# A hole walks out of the contact

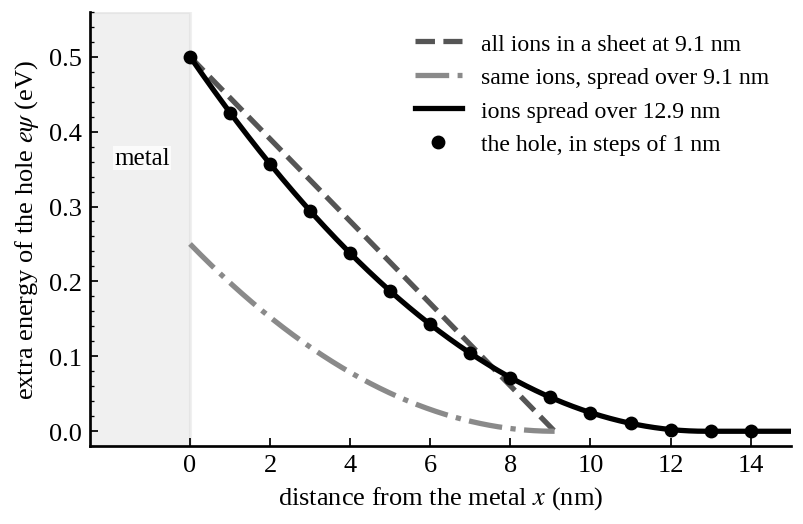

Fresh plot of the electrostatic model: a p-doped organic film on a flat metal, with 0.5 V between the interface and the neutral interior. Near the metal the mobile holes are gone. What remains are negative acceptor ions, smeared into a uniform background of $10^{18}$ per cm³, with relative permittivity 3. I'm following one hole along the black dots, 1 nm per step, away from the metal.

The hole goes downhill all the way, but each step gains it less than the one before. What sets the rate at which the steps shrink?

Two candidates:

- **Exponential screening**, as in an electrolyte or a weakly disturbed plasma. Successive drops shrink by a constant *factor*.
- **Ions passed on the way.** Field lines leave the metal and end on the ions. At any point, only the lines bound for ions still ahead pull the hole onward. Each nanometre puts the same number of ions behind it, so successive drops shrink by a constant *amount*.

Single steps are too small to read well, so I take strides of four dots. From 0 to 4 nm the hole loses about 0.26 eV, and from 4 to 8 nm about 0.17 eV. For the third stride, a constant factor predicts

$$0.17\times\frac{0.17}{0.26}\approx 0.11\ \text{eV},$$

and a constant amount predicts

$$0.17-0.09=0.08\ \text{eV}.$$

Now look at the height of the dot at 8 nm. The hole doesn't have 0.11 eV left to lose. The constant amount fits, within what I can read.

If that is the right bookkeeping, the shrinkage should count the ions. For a stride $d$, the difference between successive drops, expressed as a voltage $\Delta$, is $eNd^2/\varepsilon$, where $N$ is the ion density, $e$ the elementary charge and $\varepsilon$ the permittivity of the film. So

$$N=\frac{\varepsilon\Delta}{e d^2}=\frac{2.66\times10^{-11}\times0.09}{1.60\times10^{-19}\times(4\times10^{-9})^2}\approx 9\times10^{23}\ \text{m}^{-3},$$

or $0.9\times10^{18}$ per cm³. That is the doping I put in, to reading accuracy. The slope tells the hole how much charge lies ahead; the bend tells it how much it is passing now.

The two grey curves make the same point. They contain equal numbers of ions per area, and they leave the metal with the same tilt, because a hole starting there has the same charge ahead of it. On the dashed line all the ions wait in a sheet at the far end. The hole passes none of them before it arrives, and the line never bends. On the dash-dotted curve it passes them throughout. Compare the starting heights to see what spreading the ions costs in voltage. The black layer has to be thicker to win that back.

Further out, the black dots run level. No ions are left uncompensated ahead, so there is no average pull. The model makes this edge sharp; in a real film, mobile holes blur it.

One more sum, because I've been talking about *one* hole. How many ions does it pass per step? A slab 1 nm thick at this density holds one ion per 1000 nm², a square about 32 nm on a side. That is wider than the whole black layer is thick. Most single steps pass no ion anywhere near the hole.

So the regular shrinking of the steps belongs to an average over the contact area. With ions placed at random, the first 1 nm step is worth about 0.075 eV on average, with a scatter of roughly 0.04 eV from place to place. The hole's attraction to its own image in the metal, left out here, also changes those first steps. My walker is really a crowd of holes setting out side by side, and the smooth bend is what their different paths have in common.